You took A for the wafer with $10^{12}$ cm⁻³ of gold because it has the smallest fraction left near the face. It is the $10^{14}$ wafer, and the steep step near depth 1 is what gives it away. That step exists because the gold uses up the very thing that sets it free.

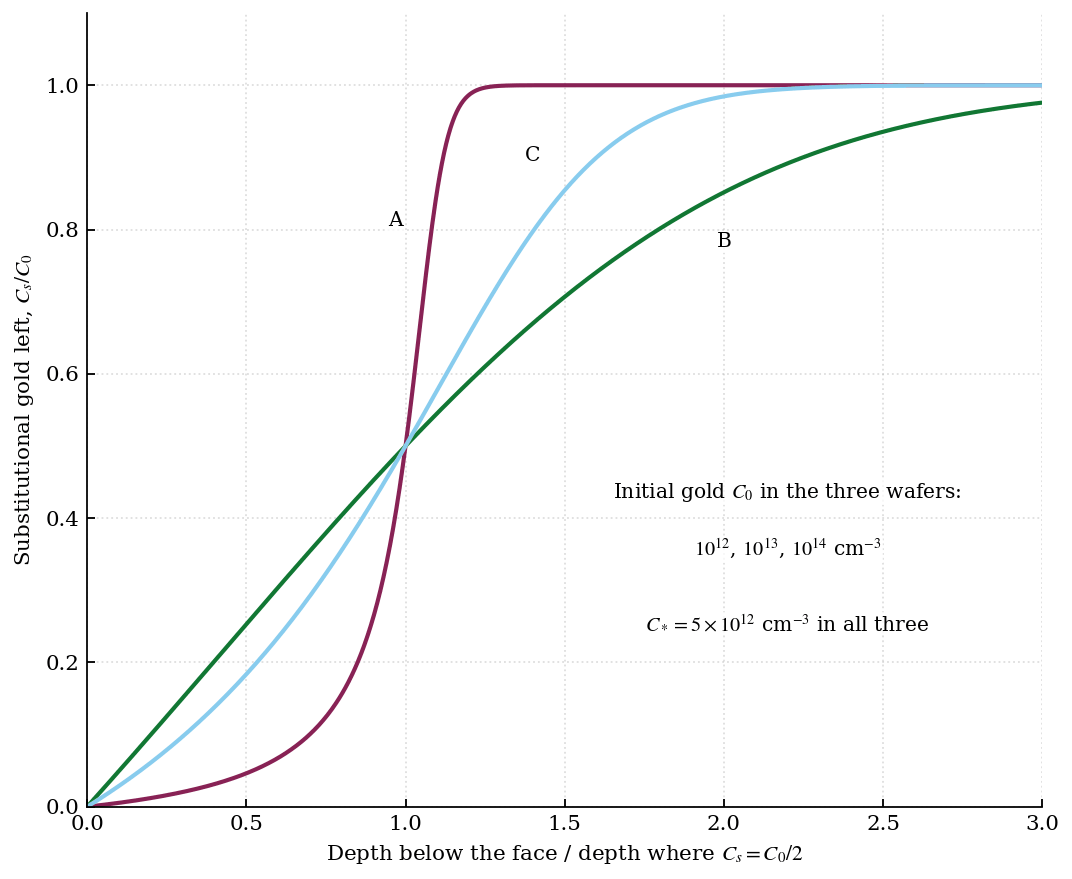

Substitutional gold in silicon hardly moves. To leave, an atom must first be pushed off its lattice site by a silicon self-interstitial; it then diffuses quickly to the face, where your model has a perfect sink. The self-interstitials come from that same face, and each release consumes one. Gold therefore lowers their local level. Relative to the level at the face, it is

$$\frac{s}{S}=\frac{1}{1+C_s/C_*},$$

where $C_s$ is the local substitutional gold and $C_*$ is the gold concentration that halves the level.

**Test this on curve A.** For the $10^{14}$ wafer, $C_0/C_*=20$. At depth 1 half the gold is left, so $C_s/C_*=10$ and the self-interstitial level is $1/11\approx0.09$ of its face value. Now read A at depth 0.5, multiply by 20 and put the result into the formula. You should get about one half.

So the level runs 1, about 0.5, 0.09 at depths 0, 0.5 and 1: close to a straight line, although the gold curve itself is strongly bent. A straight line means a nearly constant flux. Self-interstitials cross the cleaned zone with few losses and are mostly spent at the step, where the gold is waiting.

**Why doesn't diffusion smooth the step away?** Because the gold's effective diffusivity depends on how much gold is present:

$$D_{\rm eff}\propto\frac{1}{(1+C_s/C_*)^2}.$$

From the untouched interior to the clean face, it rises by these factors:

| $C_0$ (cm⁻³) | $C_0/C_*$ | rise in $D_{\rm eff}$ |
|---|---:|---:|
| $10^{12}$ | 0.2 | $1.2^2=1.44$ |
| $10^{13}$ | 2 | $3^2=9$ |
| $10^{14}$ | 20 | $21^2=441$ |

On the shallow side of the step, gold drains away easily; on the deep side it is almost locked in place. Gold that thins out becomes more mobile and leaves, so the transition stays narrow compared with its depth. It does widen in micrometres, in proportion to the depth it has reached.

A factor of 1.44 can't produce a step like A's. It should give nearly ordinary diffusion, for which the fraction left at twice the half-depth is $\operatorname{erf}(0.954)\approx0.82$. Check the three curves at depth 2, and you'll find which one belongs to the $10^{12}$ wafer. The remaining curve is the $10^{13}$ one.

**What misled you is the scaling of both axes.** The vertical axis shows a fraction of each wafer's own initial gold. At depth 0.5, wafer A still holds more gold per cm³ than the $10^{12}$ wafer had at the start. The horizontal axis is divided by each wafer's own half-depth, which forces all three curves through the same point and hides how fast each one is cleaned.

With the scaling undone, at equal time and equal injection, the half-depth in the $10^{14}$ wafer is only about a third of that in the $10^{12}$ wafer. Depth grows as the square root of time here, so reaching the same depth takes roughly eight or nine times as long. The wafer with the sharpest front is the slowest to clean.

**Before you carry this over to a real wafer:** these are solutions of a reduced diffusion model for a wafer still thick compared with the cleaned zone, with release by self-interstitials only. The value of $C_*$ rests on illustrative constants; measured diffusion data suggest one about seven times larger. Then $10^{14}$ cm⁻³ would mean $C_0/C_*\approx3$, and that wafer's profile would look much more like C than like A. What sharpens the front is the gold load relative to $C_*$, not the load by itself.